Dear colleague,

The rate at which a chlorinated Si(100) surface loses SiCl$_2$ depends on how many dimers carry two chlorine atoms, and the coverage alone does not fix that number. The attraction or repulsion between two chlorine atoms on one dimer enters as well. Below I derive the doubly occupied fraction, the order of the desorption rate in coverage, its activation energy and, for attraction, the time for the coverage to fall from one nonzero value to a lower one, and then evaluate them for a model of SiCl$_2$ desorption at 900 K.

\textbf{Premises.} The derivation rests on five statements.

\begin{enumerate}
\item The surface has $N$ identical silicon dimers, with $N$ large. Each dimer has two equivalent sites, and each site is bare or holds one chlorine atom. The coverage $\theta$ is the number of chlorine atoms divided by the $2N$ sites.
\item Different dimers do not interact. One chlorine atom on an otherwise bare dimer has free energy $\varepsilon$, and two on the same dimer have free energy $2\varepsilon+w$. Negative $w$ therefore means that pairing is favoured.
\item Chlorine moves between dimers so fast, compared with desorption, that the occupations are in equilibrium at the current value of $\theta$.
\item SiCl$_2$ leaves from doubly occupied dimers alone, with rate constant $k_d$ per such dimer. No chlorine arrives, and none leaves in another form.
\item After each departure the exposed silicon rearranges at once, so that the number of dimers remains $N$ and the bare sites take part in the same exchange.
\end{enumerate}

\textbf{From energies to populations.} Pick one dimer. The other $N-1$ dimers act as a reservoir of chlorine with chemical potential $\mu$. Define
\begin{equation}
z=e^{(\mu-\varepsilon)/k_BT},\qquad q=e^{-w/k_BT}.
\end{equation}
The bare dimer has statistical weight 1. There are two singly occupied arrangements, left and right, each with weight $z$. The doubly occupied arrangement has weight $e^{(2\mu-2\varepsilon-w)/k_BT}=qz^2$. The sum of the weights is
\begin{equation}
\Xi=1+2z+qz^2 ,
\end{equation}
and the fractions of bare, singly occupied and doubly occupied dimers are
\begin{equation}
p_0=\frac{1}{\Xi},\qquad p_1=\frac{2z}{\Xi},\qquad D=\frac{qz^2}{\Xi}.
\label{eq:pops}
\end{equation}
A singly occupied dimer has half of its sites filled and a doubly occupied one has all of them filled, so
\begin{equation}
\theta=\tfrac12 p_1+D=\frac{z+qz^2}{1+2z+qz^2}.
\label{eq:theta}
\end{equation}
Differentiation gives
\begin{equation}
\frac{d\theta}{dz}=\frac{1+2qz+qz^2}{\Xi^2}>0 .
\end{equation}
Since $\theta$ rises steadily from 0 at $z=0$ towards 1 as $z\to\infty$, each coverage between 0 and 1 belongs to one value of $z$. We may therefore eliminate $z$, which you do not control directly, in favour of $\theta$.

\textbf{The pairing equation.} From \eqref{eq:pops},
\begin{equation}
D\,p_0=\frac{qz^2}{\Xi^2}=q\left(\frac{p_1}{2}\right)^2 .
\label{eq:mass}
\end{equation}
This is the law of mass action for the exchange in which two singly occupied dimers become one doubly occupied and one bare dimer. Equation \eqref{eq:theta} gives $p_1/2=\theta-D$. The three fractions add up to one, so
\begin{equation}
p_0=1-p_1-D=1-2(\theta-D)-D=1-2\theta+D .
\end{equation}
Inserting both into \eqref{eq:mass} gives
\begin{equation}
D\,(1-2\theta+D)=q\,(\theta-D)^2 .
\label{eq:pair}
\end{equation}
By the fourth premise, the desorption rate per dimer is
\begin{equation}
r=k_d\,D .
\label{eq:rate}
\end{equation}

\textbf{Solving for the paired fraction.} The algebra is shortest in terms of $s=\theta-D$, which is half the singly occupied fraction. Then $D=\theta-s$ and $p_0=1-\theta-s$, and \eqref{eq:pair} becomes
\begin{equation}
(\theta-s)(1-\theta-s)=q s^2 .
\label{eq:sprod}
\end{equation}
The left side expands to $\theta(1-\theta)-s+s^2$, so
\begin{equation}
(q-1)s^2+s-\theta(1-\theta)=0 .
\label{eq:squad}
\end{equation}
Let
\begin{equation}
S=\sqrt{1+4(q-1)\theta(1-\theta)} .
\label{eq:S}
\end{equation}
The radicand is positive. For $q\ge1$ this is evident; for $0<q<1$ it follows from $\theta(1-\theta)\le\frac14$, which makes the radicand at least $q$.

For $q\neq1$ the two roots of \eqref{eq:squad} are $(-1\pm S)/[2(q-1)]$. Because $D$ and $p_0$ cannot be negative, $s$ must lie between 0 and the smaller of $\theta$ and $1-\theta$, and hence cannot exceed $\frac12$. The root with the minus sign is negative for $q>1$ and larger than $\frac12$ for $q<1$. It is excluded in both cases. The other root is
\begin{equation}
s=\frac{S-1}{2(q-1)}=\frac{S^2-1}{2(q-1)(S+1)}=\frac{2\theta(1-\theta)}{1+S}.
\label{eq:s}
\end{equation}
The last form also holds at $q=1$, where $S=1$ and \eqref{eq:squad} gives $s=\theta(1-\theta)$. Subtracting it from $\theta$ yields
\begin{equation}
D=\theta-s=\theta\,\frac{S-1+2\theta}{1+S}.
\label{eq:D}
\end{equation}

A second form shows the behaviour at low coverage. Put $B=1+2(q-1)\theta$. The first form in \eqref{eq:s} gives $D=(B-S)/[2(q-1)]$. Moreover,
\begin{equation}
B^2-S^2=4(q-1)^2\theta^2+4(q-1)\theta^2=4q(q-1)\theta^2 .
\end{equation}
Multiplying numerator and denominator by $B+S$ therefore gives
\begin{equation}
D=\frac{2q\theta^2}{B+S}=\frac{2q\theta^2}{1+2(q-1)\theta+S}.
\label{eq:D2}
\end{equation}
The denominator is positive: for $q\ge1$ both terms are positive, and for $q<1$ the negative value of $B^2-S^2$ means $|B|<S$. At $q=1$ the formula gives $D=\theta^2$, the result for chlorine placed at random.

Pairing attraction raises the rate at fixed coverage. To see this, divide \eqref{eq:sprod} by $s^2$: the resulting expression for $q$ falls as $s$ grows, so a larger $q$ requires a smaller $s$ and hence a larger $D$.

\textbf{When the rate is second order.} If $|q-1|\theta\ll1$, both $B$ and $S$ approach 1, and \eqref{eq:D2} reduces to
\begin{equation}
D\simeq q\theta^2,\qquad r\simeq k_d\,q\,\theta^2 .
\label{eq:second}
\end{equation}
The condition is met when $\theta\ll1$ and $q\theta\ll1$ together. For $q\ge1$ the second inequality implies the first, because then $\theta\le q\theta$. For $q<1$ the coverage itself has to be small unless $q$ is close to 1. Expanding $B+S=2+4(q-1)\theta+O(\theta^2)$ at fixed $q$ gives the first correction,
\begin{equation}
D=q\theta^2\left[1-2(q-1)\theta+O(\theta^2)\right].
\end{equation}
For $q>1$ and $0<\theta<1$, both $B$ and $S$ exceed 1, so $D<q\theta^2$. With attraction, the second-order law thus overestimates the rate at every coverage between 0 and 1.

The opposite limit follows from \eqref{eq:sprod}. Its left side is at most $\theta(1-\theta)$, so
\begin{equation}
\frac{s}{\theta}\le\sqrt{\frac{1-\theta}{q\theta}} .
\end{equation}
When $q\theta\gg1$, this ratio is small, nearly all chlorine is paired, and $r\simeq k_d\theta$. The product $q\theta$ thus separates the two regimes when pairing is strongly favoured.

\textbf{The order at any coverage.} The slope of a plot of $\ln r$ against $\ln\theta$ at fixed temperature is the local order $n$. Differentiating \eqref{eq:squad} with respect to $\theta$ gives
\begin{equation}
\left[1+2(q-1)s\right]\frac{ds}{d\theta}=1-2\theta .
\end{equation}
The bracket equals $S$ by \eqref{eq:s}. Hence
\begin{equation}
\frac{dD}{d\theta}=1-\frac{1-2\theta}{S}=\frac{S-1+2\theta}{S}.
\end{equation}
Multiplying by $\theta$ and dividing by \eqref{eq:D} cancels the numerator $S-1+2\theta$ and leaves
\begin{equation}
n=\frac{d\ln r}{d\ln\theta}=1+\frac1S .
\label{eq:n}
\end{equation}
For $0<\theta<1$, attraction ($q>1$) makes $S>1$ and places the order between 1 and 2. Random placement gives 2, and repulsion ($q<1$) gives an order above 2. With attraction the order is lowest at $\theta=\frac12$, where $S=\sqrt q$ and $n=1+1/\sqrt q$. A slope close to 1 requires $q\theta(1-\theta)\gg1$. Near full coverage the slope returns to 2, even though the value of $D$ is then close to $\theta$.

You can invert \eqref{eq:n} to obtain the pairing weight from a slope measured at a known coverage. Since $S=1/(n-1)$,
\begin{equation}
q=1+\frac{(n-1)^{-2}-1}{4\theta(1-\theta)},\qquad w=-k_BT\ln q .
\label{eq:invert}
\end{equation}

\textbf{The activation energy at fixed coverage.} Suppose that $w$ does not depend on temperature, and write $\beta=1/k_BT$ and $E_d=-d\ln k_d/d\beta$. Differentiating \eqref{eq:squad} with respect to $q$ at fixed $\theta$ gives $s^2+S\,\partial s/\partial q=0$. Since $D=\theta-s$, it follows that $\partial D/\partial q=s^2/S$. With $qs^2=Dp_0$ from \eqref{eq:mass},
\begin{equation}
\frac{\partial\ln D}{\partial\ln q}=\frac{q s^2}{D S}=\frac{p_0}{S}.
\end{equation}
Because $d\ln q/d\beta=-w$, the slope of the Arrhenius plot at constant coverage gives
\begin{equation}
E_{\rm app}=-\left(\frac{\partial\ln r}{\partial\beta}\right)_{\theta}=E_d+w\,\frac{p_0}{S}.
\label{eq:E}
\end{equation}
As $\theta\to0$ the factor $p_0/S$ tends to 1 and the apparent energy becomes $E_d+w$: in this limit the cost of forming the pair enters in full. At fixed $\theta$ between 0 and 1 and $q\to\infty$, $S$ diverges while $p_0\le1$, so the factor vanishes and $E_{\rm app}\to E_d$.

\textbf{How the coverage falls.} The surface holds $2N\theta$ chlorine atoms. There are $Nk_dD$ desorption events per unit time, and each removes two atoms. Therefore
\begin{equation}
2N\frac{d\theta}{dt}=-2Nk_dD,\qquad \frac{d\theta}{dt}=-k_dD .
\label{eq:decay}
\end{equation}
The factors of two cancel because each dimer has two sites and each desorption event removes two atoms.

For $q>1$ the equation can be integrated in closed form. Let $a=q-1$ and consider
\begin{equation}
\Phi(\theta)=\frac{1+S}{2q\theta}-\frac{a}{q}\ln D+\frac{\sqrt a}{q}\arcsin\!\left[\sqrt{\frac aq}\,(2\theta-1)\right].
\label{eq:Phi}
\end{equation}
Its derivative needs three ingredients. From \eqref{eq:S}, $dS/d\theta=2a(1-2\theta)/S$. From \eqref{eq:n}, $d\ln D/d\theta=(1+S)/(S\theta)$. Finally, $S^2=q-a(2\theta-1)^2$, so the derivative of the arcsine is $2\sqrt a/S$. Together,
\begin{equation}
2q\frac{d\Phi}{d\theta}=\frac{2a(1-2\theta)}{S\theta}-\frac{1+S}{\theta^2}-\frac{2a(1+S)}{S\theta}+\frac{4a}{S}.
\end{equation}
The first term is $2a/(S\theta)-4a/S$, and the third is $-2a/(S\theta)-2a/\theta$. The terms containing $1/S$ cancel, which leaves
\begin{equation}
\frac{d\Phi}{d\theta}=-\frac{1+S+2a\theta}{2q\theta^2}=-\frac1D ,
\end{equation}
where the last step is \eqref{eq:D2}. Equation \eqref{eq:decay} then gives $d\Phi/dt=k_d$, and the time for the coverage to fall from $\theta_0$ to $\theta_1$ is
\begin{equation}
t=\frac{\Phi(\theta_1)-\Phi(\theta_0)}{k_d}.
\label{eq:time}
\end{equation}
If the second-order law \eqref{eq:second} is used instead, integration of $d\theta/dt=-k_dq\theta^2$ gives
\begin{equation}
t_2=\frac{1}{k_dq}\left(\frac1{\theta_1}-\frac1{\theta_0}\right).
\label{eq:t2}
\end{equation}
Since $D<q\theta^2$ for $q>1$, the time $t_2$ is too short.

\textbf{Numerical illustration: SiCl$_2$ from Si(100).} Take a surface at 900 K whose chlorine coverage falls from $\theta_0=0.4$ to $\theta_1=0.1$. I assume a temperature-independent pairing free energy $w=-0.2$ eV and a rate constant $k_d=0.1$ s$^{-1}$ at this temperature. The results below belong to this model; they are not measured properties of the silicon surface.

The pairing weight is
\begin{equation}
q=e^{-w/k_BT}=13.2.
\end{equation}
Equations \eqref{eq:S}, \eqref{eq:D}, \eqref{eq:rate} and \eqref{eq:n} then give, at the start and at the end:

\begin{center}
\begin{tabular}{lcc}
 & start & end\\
\hline
coverage $\theta$ & 0.4 & 0.1\\
$S$ & 3.56 & 2.32\\
paired fraction $D$ & 0.295 & 0.0458\\
rate per dimer $k_dD$ (s$^{-1}$) & 0.0295 & 0.00458\\
local order $n$ & 1.28 & 1.43
\end{tabular}
\end{center}

At the starting coverage the second-order expression $q\theta^2$ would give 2.11. This exceeds 1 and cannot be a fraction of dimers. At the final coverage it gives 0.132, against the correct 0.0458, while random placement would give 0.0100. Attraction therefore multiplies the rate at $\theta_1$ by 4.58 relative to random placement, a smaller factor than $q$ itself.

The reduction of $D$ to the second-order law $q\theta^2$ at low coverage is tested in the figure, which shows the paired fraction against $\theta$ at $T=900$ K and $w=-0.2$ eV. The full result follows $q\theta^2$ at the lowest coverages, then bends below it and approaches the line $D=\theta$ for complete pairing. At both marked coverages, $\theta_1$ and $\theta_0$, it has clearly left the second-order law but still lies above random placement.

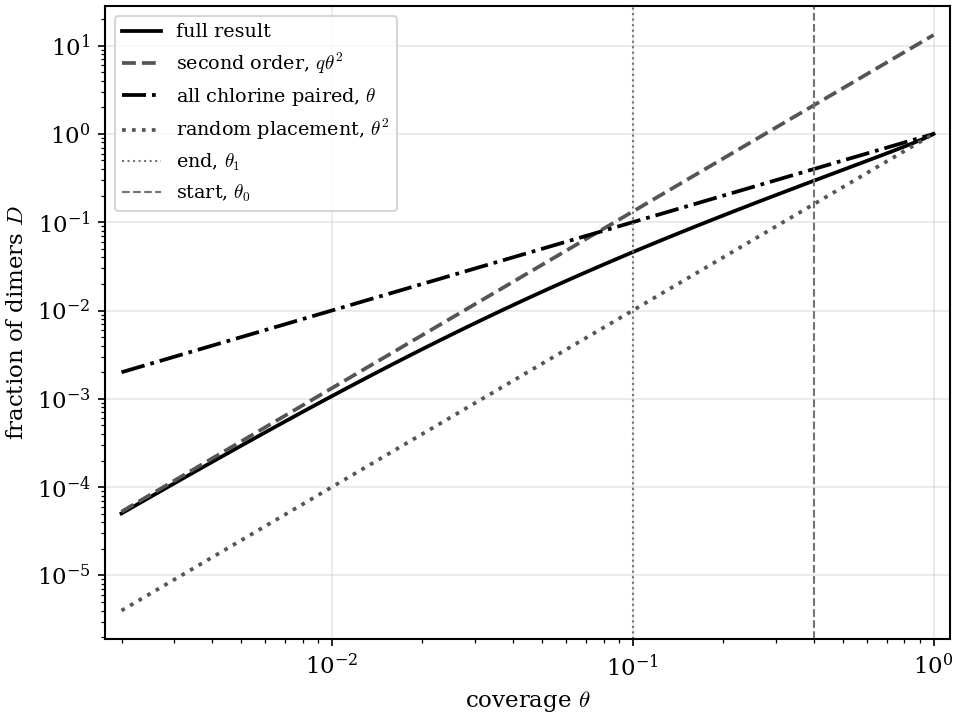

The apparent activation energy at $\theta_1$ differs from $E_d$ by $w\,p_0/S=-0.0729$ eV, according to \eqref{eq:E}. Finally, \eqref{eq:time} gives
\begin{equation}
t=23.7\ \mathrm{s}
\end{equation}
for the fall from $\theta_0$ to $\theta_1$, whereas \eqref{eq:t2} gives 5.69 s. For this model, a desorption time based on second-order kinetics is too short by a factor of 4.16.